The programming run for the floating-gate memory cell is done. Electrons tunnel from the channel through 8.3 nm of oxide, with constants close to those of silicon dioxide, onto a gate that has no wire attached. Their charge raises the transistor's threshold voltage. I drove the model cell in two ways for the same 210 µs: with a staircase of pulses, and with one long pulse whose height was chosen to reach the same final threshold. Before plotting, I expected the drive with the highest gate voltage to give the highest oxide field.

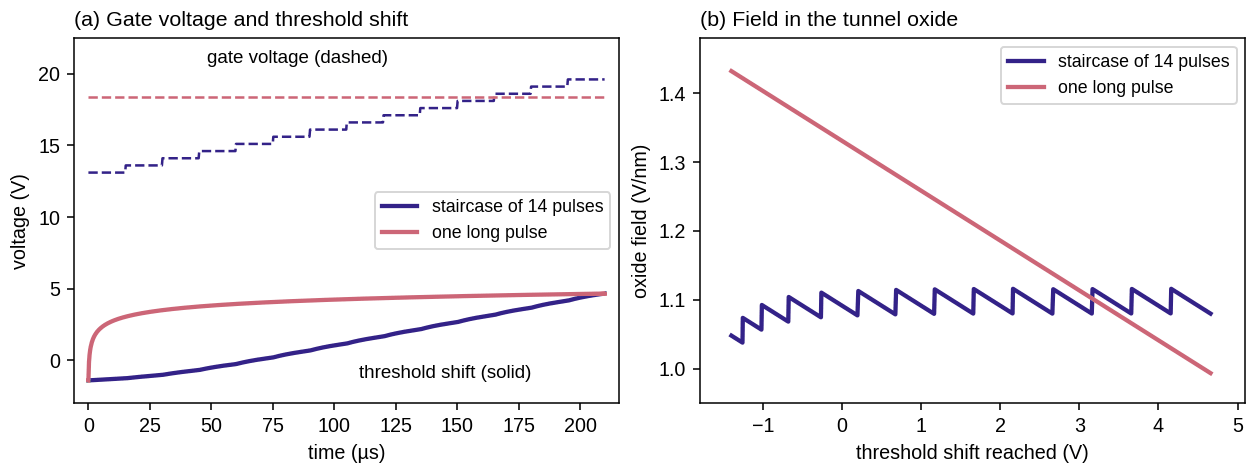

The dashed lines in (a) say the staircase should win: it finishes more than a volt above the long pulse. But in (b) the highest field by far belongs to the long pulse, at its very first moment. The staircase climbs by 6.5 V at the gate, and its field hardly notices. After the first few teeth it just saws up and down in a narrow band.

**What is holding the field down?**

My guess is the electrons already stored. They repel the next ones, so the oxide feels the gate voltage $V_g$ minus the threshold shift $U$, not $V_g$ alone. In this cell a fraction 0.6 of that difference falls across the oxide, so the field is

$$F = \frac{0.6\,(V_g - U)}{8.3\ \text{nm}}$$

Try it on the last stair, at 19.6 V.

- If no charge had arrived, $U$ would still be −1.4 V. The difference would be 21.0 V and the field 1.52 V/nm, which is off the top of panel (b).
- With the charge that is really there, $U$ is about 4.2 V when this stair begins. The difference is 15.4 V and the field 1.11 V/nm. That is the top of the last tooth, as well as I can read it.

The long pulse starts at 18.4 V with $U$ = −1.4 V, so its difference is 19.8 V: a lower gate voltage, but a much larger difference. The stored charge accounts for the surprise.

There is a second check in the plot. Where the salmon line crosses the staircase curve in (b), both cells have the same $U$ and the same field, so they must have the same $V_g$. The crossing should therefore lie on one of the upward jumps, the one where the stairs pass the level of the long pulse. It does. Count the falling strokes to the right of it, then count the stairs above the flat dashed line in (a). The counts agree.

So my expectation was not pure nonsense. *At equal threshold*, the higher gate voltage does give the higher field. I had compared the two drives as if the cell were in the same state throughout.

**Why is the band so level?**

Each new stair adds 0.5 V at the gate before the charge can respond. That lifts the field by 0.6 × 0.5/8.3 = 0.036 V/nm, the height of every upward jump. Then electrons arrive, $U$ rises, and the field slides down again, parallel to the salmon line because $V_g$ is fixed in both cases.

On the left of (b) the slides are shorter than the jumps, so the teeth climb. A higher field brings a much larger current, which makes the next slide longer. The climbing stops when a slide undoes a whole jump, that is, when $U$ gains 0.5 V per pulse. From then on the threshold follows the gate volt for volt, and the field repeats itself.

**How much does the difference in peak field matter?**

The tunnelling current density goes as $J \propto F^2 e^{-B/F}$, with $B$ = 24.8 V/nm here. I read 1.43 V/nm for the start of the long pulse and 1.12 V/nm for the tallest teeth:

$$\frac{J_\text{long}}{J_\text{stairs}} \approx \left(\frac{1.43}{1.12}\right)^2 e^{\,22.14-17.34} \approx 1.6 \times 120 \approx 200$$

A field ratio of less than 1.3 becomes a ratio of about 200 in peak current. Yet both cells start and finish at the same threshold, so the same number of electrons has crossed the oxide in the same total time. The *average* currents are equal. The long pulse pushes most of its charge through in an early rush, which is the almost vertical start of the solid salmon curve in (a). The staircase spreads the traffic out.

That doesn't make the staircase harmless. Fields above 1 V/nm wear the oxide, and its whole curve lies above that line. It removes the extreme peak, not the stress.

**One more run, to be sure**

I added four more stairs, up to 21.6 V. If the gate voltage set the field, the field should now move. At the end of the last pulse it is 1.080 V/nm, the same as after the 19.6 V pulse, and the threshold has gone up by the full 2 V.

To raise the band I would have to make the staircase *steeper*, with larger steps or shorter pulses. The threshold would then have to climb faster, and that takes more current, hence more field. Once the teeth have settled, the field reports how fast the gate is climbing, not how high it has got.

Timing: the run behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
